Problem. A propane molecule is held fixed in water at T = 320 K. Both are rigid classical models. Water has sites α, γ = O, H₁, H₂, an assumed molecular density ρ = 33 nm⁻³ and an assumed isothermal compressibility κ = 0.45 GPa⁻¹. For the solute–site direct correlation functions assume

c_α(r) = −A_α Σ_j exp(−|r − r_j|²/s²),

with r_j the three carbon positions, A_O = 9, A_H = 2 for each hydrogen and s = 0.2 nm. Derive the three-dimensional reference interaction site model (3D-RISM) equation, then find the partial molar volume V̄ at infinite dilution and the number of water molecules displaced.

Solution.

▸ Conventions. β = 1/(k_BT), ∗ is convolution, and f̂(k) is the Fourier transform, with f̂(0) = ∫f d³r. The solute exerts potentials u_α and shifts the site densities by δρ_α = ρh_α(r). The two-index h_αγ are pure water's intermolecular total correlation functions. All correlations are taken integrable.

▸ What is χ? Two sites lie in the same molecule or in different ones, so their density covariance in pure water is ρχ_αγ, with

χ_αγ = ω_αγ + ρh_αγ.

Averaging over orientations gives ω̂_αγ = sin(kl_αγ)/(kl_αγ) for intramolecular distance l_αγ, and ω̂_αα = 1.

▸ Where does the equation come from? By the fluctuation–response theorem, the second density derivative of the intrinsic free energy, times β, is the inverse covariance. Taking χ̂ invertible for k > 0, expand the grand potential about the bulk:

βΔΩ = Σ_α ∫βu_α δρ_α d³r + (1/(2ρ)) Σ_αγ ∫δρ_α (χ⁻¹)_αγ ∗ δρ_γ d³r + βΔF.

Here ΔF collects the terms beyond second order. Stationarity gives

Σ_γ (χ⁻¹)_αγ ∗ h_γ = −βu_α − δ(βΔF)/δρ_α ≡ c_α.

Applying χ yields the 3D-RISM equation,

h_γ = Σ_α c_α ∗ χ_αγ.

Dropping ΔF would give c_α = −βu_α; here the assumed c_α replaces a closure.

▸ Why do the site labels vanish as k → 0? Each ω̂_αγ tends to 1. Counting any one site counts whole molecules, so all ĥ_αγ(0) share one value G. The compressibility theorem then gives

χ̂_αγ(0) = 1 + ρG = ρk_BTκ.

Hence every site has the same solute–water integral,

G_u = ĥ_γ(0) = ρk_BTκC, with C = Σ_α ĉ_α(0).

▸ How does a volume follow? For N_u solutes dilute in N water molecules at fixed T,

dV = V̄ dN_u + dN/ρ − Vκ dp.

Add one mobile solute at fixed V and fixed water chemical potential. By translational invariance its surroundings are those of the fixed solute, so dN = ρG_u. Van 't Hoff's law gives dp = k_BT/V. Setting dV = 0 yields the Kirkwood–Buff relation and the result, per molecule:

V̄ = k_BTκ − G_u = k_BTκ [1 − ρ Σ_α ∫c_α(r) d³r].

▸ Numbers. Each Gaussian integrates to π^(3/2)s³ wherever it is centred, so

C = −3π^(3/2)s³(A_O + 2A_H) = −1.74 nm³,

k_BTκ = (4.42 × 10⁻²¹ J)(4.50 × 10⁻¹⁰ Pa⁻¹) = 0.00199 nm³,

1 − ρC = 58.3,

V̄ = 0.116 nm³.

Multiplying by Avogadro's constant gives 69.8 cm³/mol for this model. Of that, k_BTκ, the solute's translational term, supplies 1.20 cm³/mol. The remainder, −G_u = 0.114 nm³, corresponds to −ρG_u = 3.76 displaced water molecules.

A bend from the plateau k_BTκ to growth as s³ marks the curve of V̄ against the width s, plotted per mole with its two terms at T = 320 K and the assumed ρ, κ, A_O and A_H. The terms cross where −ρC = 1, at s = 0.052 nm. The assumed s = 0.2 nm lies well beyond this, where displaced water supplies 98% of V̄.

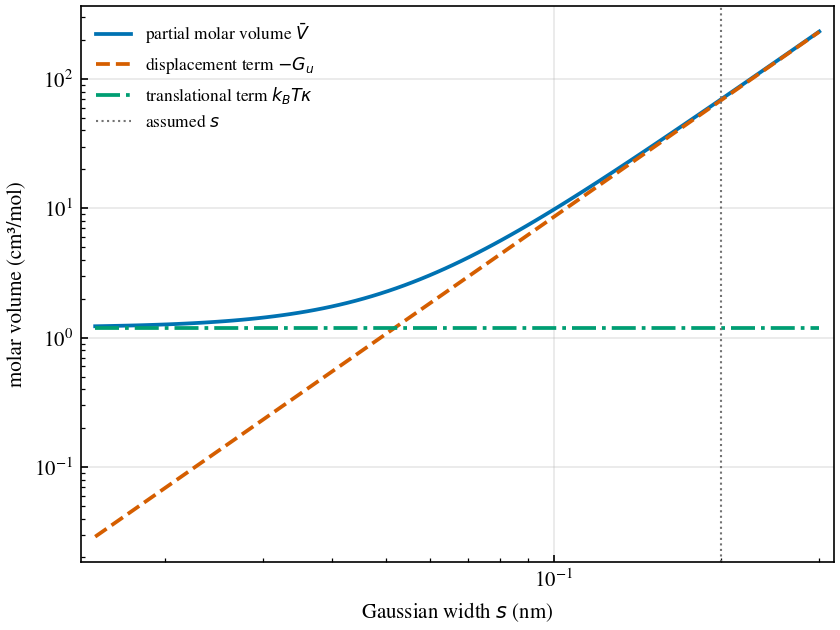

▸ Which sum counts both hydrogens? G_u belongs to any single site, whereas C runs over all three. Counting hydrogen once in C would give the wrong value 59.3 cm³/mol.